# The shared input in the waveform error bound of a current-source cell model

The comments below refer to this short derivation, by line.

> **Line 1.** A cell drives a constant load $C$. Its output voltage obeys $C\,\dfrac{dV}{dt}=-I(V_{\rm in},V)$, with $\partial I/\partial V\ge g>0$.
>
> **Line 2.** The model replaces $I$ by a table $J$ with $|J-I|\le d$, so that $C\,\dfrac{dU}{dt}=-J(V_{\rm in},U)$ and $U(0)=V(0)$.
>
> **Line 3.** Subtract. The error $e=U-V$ obeys $C\,\dfrac{de}{dt}=-G(t)\,e-\delta(t)$, with $G\ge g$ and $|\delta|\le d$.
>
> **Line 4.** Hence $|e(t)|\le B(t)=\dfrac{d}{g}\left(1-e^{-gt/C}\right)$.
>
> **Line 5.** As $g\to0$, the bound becomes $d\,t/C$.

The assumption examined here is that the same $V_{\rm in}$ stands in lines 1 and 2: the true cell and the modelled cell receive one and the same input waveform.

## Comments on the derivation as it stands

**Line 1, "$-I(V_{\rm in},V)$".** The current $I$ is counted positive when it flows from the output node into the cell, so a positive $I$ discharges the load. For an inverter, $I$ is the pull-down current minus the pull-up current. The derivative $\partial I/\partial V$ is taken at fixed input voltage. The function $I$ is continuously differentiable and $J$ is continuous on a rectangle of input and output voltages that contains the true and the modelled waveforms. The bounds $g$ and $d$ hold on that whole rectangle.

**Line 2, "$|J-I|\le d$".** The two functions are compared at the same pair of voltages. Along the modelled waveform this gives
$$\delta(t)=J(V_{\rm in}(t),U(t))-I(V_{\rm in}(t),U(t)),\qquad |\delta(t)|\le d .$$
The table error is thus evaluated at the modelled voltage $U$, and the slope condition is needed for the true current $I$. No slope condition is placed on $J$.

**Line 3, "Subtract".** The difference of the two currents is split by adding and subtracting $I(V_{\rm in},U)$:
$$J(V_{\rm in},U)-I(V_{\rm in},V)=\delta+\big[I(V_{\rm in},U)-I(V_{\rm in},V)\big].$$
The bracket is a difference in the output voltage alone. By the fundamental theorem of calculus along the segment from $V$ to $U$,
$$I(V_{\rm in},U)-I(V_{\rm in},V)=G\,e,\qquad G(t)=\int_0^1\frac{\partial I}{\partial V}(V_{\rm in},V+\theta e)\,d\theta .$$
This $G$ is an average of slopes that are each at least $g$, so $G\ge g$. It is defined when $e=0$ as well, where a quotient of differences would not be, and it is continuous in time. Nothing has been linearised.

This is the step where the shared input enters. With two different inputs, the bracket would contain a change of input as well as a change of output, and $G\,e$ would not account for all of it.

**Line 4, "Hence".** Multiply line 3 by the integrating factor $\exp\!\big(\tfrac1C\int_0^tG\,dt'\big)$ and integrate from $e(0)=0$:
$$e(t)=-\frac1C\int_0^t\exp\!\Big(-\frac1C\int_s^tG(t')\,dt'\Big)\,\delta(s)\,ds .$$
The exponential is positive and, because $G\ge g$, at most $e^{-g(t-s)/C}$. Taking absolute values gives
$$|e(t)|\le\frac1C\int_0^te^{-g(t-s)/C}\,|\delta(s)|\,ds\le\frac dg\left(1-e^{-gt/C}\right).$$
The middle expression says how the output forgets: a current error made at time $s$ is weighted at time $t$ by a factor no larger than $e^{-g(t-s)/C}$.

**Line 5, "As $g\to0$".** The limit follows from $1-e^{-x}=x+O(x^2)$ with $x=gt/C$. Since $1-e^{-x}\le x$ for $x\ge0$, the value $d\,t/C$ is also an upper bound on $B(t)$ at every positive $g$.

## Comments on dropping the shared input

**Line 2, if the model's input is itself modelled.** Let the true cell receive $V_{\rm in}$ and the modelled cell $U_{\rm in}=V_{\rm in}+\eta(t)$, with $\eta$ continuous. The rectangle of voltages now contains both inputs. One more property of the true current is needed, a bound on its response to the input:
$$\left|\frac{\partial I}{\partial V_{\rm in}}\right|\le g_m .$$
The table error is now taken at $(U_{\rm in},U)$, where it still has magnitude at most $d$.

**Line 3, with the missing term.** Change the input first and the output second:
$$I(U_{\rm in},U)-I(V_{\rm in},V)=\big[I(U_{\rm in},U)-I(V_{\rm in},U)\big]+\big[I(V_{\rm in},U)-I(V_{\rm in},V)\big].$$
The second bracket is $G\,e$ as before. The first is $S\,\eta$, where
$$S(t)=\int_0^1\frac{\partial I}{\partial V_{\rm in}}(V_{\rm in}+\theta\eta,U)\,d\theta,\qquad |S|\le g_m .$$
The error equation becomes
$$C\frac{de}{dt}=-G\,e-\delta-S\,\eta .$$
An input error therefore acts as an additional current error of magnitude at most $g_m|\eta|$.

**Line 4, corrected.** The integrating factor is unchanged, since $G$ still multiplies $e$. The same estimate gives
$$|e(t)|\le B(t)+\frac{g_m}{C}\int_0^te^{-g(t-s)/C}\,|\eta(s)|\,ds .$$
This holds for input errors of any size within the rectangle. The integral is the correction, and it vanishes when the input is shared.

**A constant limit on the input error.** If $|\eta|\le\eta_0$ throughout, the integral is at most $(g_m\eta_0/g)(1-e^{-gt/C})$. The corrected bound is then line 4 with $d$ replaced by $d+g_m\eta_0$. The two contributions are equal at $\eta_0=d/g_m$, whatever the load and the elapsed time.

**The input comes from the preceding cell.** Take two cells in series, each with the same $C$, $g$, $g_m$ and $d$. The first receives a shared input, both outputs start without error, and the output of the first is the input of the second. Line 4 applies to the first cell, so the input error of the second obeys $|\eta(s)|\le B(s)$. Put this into the correction:
$$K(t)=\frac{g_m}{C}\int_0^te^{-g(t-s)/C}\,\frac dg\left(1-e^{-gs/C}\right)ds .$$
The product of exponentials in the second part is $e^{-gt/C}$, independent of $s$, and its integral over $s$ supplies a factor $t$. With $x=gt/C$,
$$K(t)=\frac{g_m d}{g^2}\left[1-(1+x)e^{-x}\right],\qquad |e_2(t)|\le B(t)+K(t).$$
This $K$ is the first correction in the sense that it carries the first power of $g_m$.

**Line 5, corrected.** For small $x$, $1-(1+x)e^{-x}=x^2/2+O(x^3)$. Hence, as $g\to0$,
$$B+K\to\frac{d\,t}{C}+\frac{g_m d\,t^2}{2C^2}.$$
The correction starts quadratically in time because the input error must first build up in the preceding cell.

**Relative size of the correction.** Division gives
$$\frac{K}{B}=\frac{g_m}{g}\left(1-\frac{x}{e^x-1}\right).$$
The derivative of $x/(e^x-1)$ has the sign of $e^x-1-xe^x$. That expression is zero at $x=0$ and has derivative $-xe^x<0$ for $x>0$, so $K/B$ rises steadily with time. It starts as $g_mt/(2C)$ and tends to $g_m/g$. If $g_m>g$, there is therefore one time at which the correction equals the original bound, and after it the correction is the larger part.

## Comments on the size in a model inverter

**The inputs.** The setting is a 45 nm inverter whose current table has a maximum error $d=$ 2 µA, with a load $C=$ 10 fF. The remaining parameters belong to a model and are assumed: $g=$ 20 µA/V, $g_m=$ 300 µA/V, and an observation time of 80 ps, counted from the common start of both cells. The values below are results of this model.

**With the shared input.** The bound is $B=$ 14.8 mV at the observation time. Its limit for $g\to0$ would be 16 mV.

**With a constant input error.** The equality $\eta_0=d/g_m$ is reached at 6.67 mV. An assumed input error limit of 5 mV adds 11.1 mV to the bound at the observation time, which is 0.750 times $B$.

**With a preceding cell.** The correction is $K=$ 17.3 mV, or 1.17 times $B$. The bound for the second cell is therefore 32.1 mV. At the observation time the correction exceeds the bound it corrects. The growth with time is:

| Time (ps) | $B$ (mV) | $K$ (mV) | $K/B$ |
|---:|---:|---:|---:|
| 20 | 3.92 | 1.17 | 0.298 |
| 40 | 7.69 | 4.55 | 0.592 |
| 80 | 14.8 | 17.3 | 1.17 |
| 160 | 27.4 | 62.2 | 2.27 |

The two parts are equal at 68.2 ps, found from $x/(e^x-1)=1-g/g_m$.

The output-error bound of the second cell, $B+K$, is plotted with its two parts against time, for fixed $d=$ 2 µA, $C=$ 10 fF, $g=$ 20 µA/V and $g_m=$ 300 µA/V. The correction $K$ starts flat while $B$ rises at once, but $K$ overtakes $B$ at the marked time of 68.2 ps and makes up the larger part of the sum from then on.

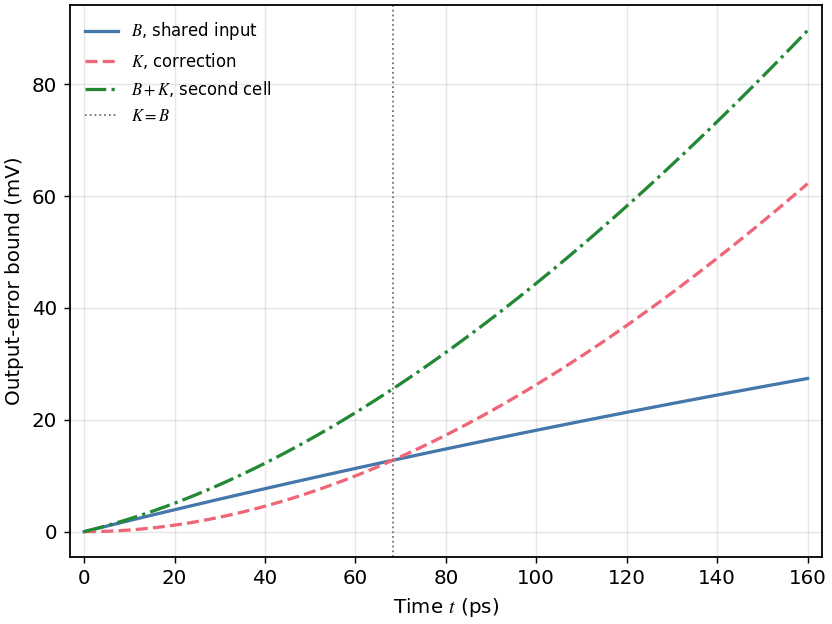

**What this asks of the table.** Both $B$ and $K$ are proportional to $d$. To give the second cell the bound that line 4 promises for a shared input, the error of both tables must be divided by $1+K/B$. At the observation time this lowers the allowed table error from 2 µA to 0.923 µA.

## Comments on whether the correction can be avoided

**Could a sharper estimate remove $K$?** Not under the stated premises. Take affine true currents
$$I_1=gV_1+a(t),\qquad I_2=gV_2+g_mV_1,$$
where $a(t)$ is the contribution of the shared input to the first cell. Let the first table err by $-d$ and the second by $+d$. The errors then obey
$$C\dot e_1=-ge_1+d,\qquad C\dot e_2=-ge_2-g_me_1-d .$$
Starting from zero, the solutions are $e_1=B$ and $e_2=-(B+K)$. The corrected bound is attained at every time, and line 4 used alone for the second cell is violated at every $t>0$.

**The signs matter for the actual error.** Now let both tables err by $+d$. The first error becomes $e_1=-B$, and in the second cell the input term opposes the table term:
$$C\dot e_2=-ge_2+g_mB-d,\qquad e_2=K-B .$$
The second cell's error passes through zero at the time when $K=B$, which is 68.2 ps in the model. A small voltage error at one instant therefore does not show that the table error is small. The bound adds magnitudes because the premise $|J-I|\le d$ gives no signs.

**From voltage to delay.** Let the true output of the second cell fall through a threshold at $t_*$ and the modelled output at $t_m$, both within the observation time. Suppose that the true output falls at a rate of at least $r$ between these two times. Since $U_2(t_m)=V_2(t_*)$,
$$r\,|t_m-t_*|\le|V_2(t_m)-V_2(t_*)|=|V_2(t_m)-U_2(t_m)|=|e_2(t_m)| .$$
Both $B$ and $K$ increase with time, because $dB/dt=(d/C)e^{-x}$ and $dK/dt=(g_md/gC)\,x\,e^{-x}$ are positive for $t>0$. The crossing-time error is thus at most $(B+K)/r$, evaluated at the end of the observation time. With an assumed $r=$ 5 mV/ps, this is 6.41 ps. Leaving out $K$ would give 2.96 ps.

**A third cell and beyond.** Each further cell repeats the same integral. Define
$$P_k(x)=1-e^{-x}\sum_{j=0}^{k}\frac{x^j}{j!}.$$
For $k\ge1$, differentiation gives $P_k'+P_k=P_{k-1}$, and $P_k(0)=0$. Hence the weighting integral turns $P_{k-1}$ into $P_k$:
$$\int_0^xe^{-(x-y)}P_{k-1}(y)\,dy=P_k(x).$$
By induction, the bound for cell number $n$ is
$$E_n(t)=\frac dg\sum_{k=0}^{n-1}\left(\frac{g_m}{g}\right)^kP_k(x).$$
The terms $k=0$ and $k=1$ are $B$ and $K$. The term $k=2$, which first appears in the third cell, is 13.6 mV at the observation time.

**A ceiling for any number of cells.** Since $P_k'(x)=e^{-x}x^k/k!\le x^k/k!$, integration gives $P_k(x)\le x^{k+1}/(k+1)!$. Summing the exponential series yields
$$E_n(t)\le\frac{d}{g_m}\left(e^{g_mt/C}-1\right)$$
for every $n$. The output conductance $g$ has dropped out, and the input response $g_m$ sets the growth. In the model the ceiling is 66.8 mV at the observation time, provided that all cells share the stated bounds, start without voltage error at the same instant, and the first receives a shared input.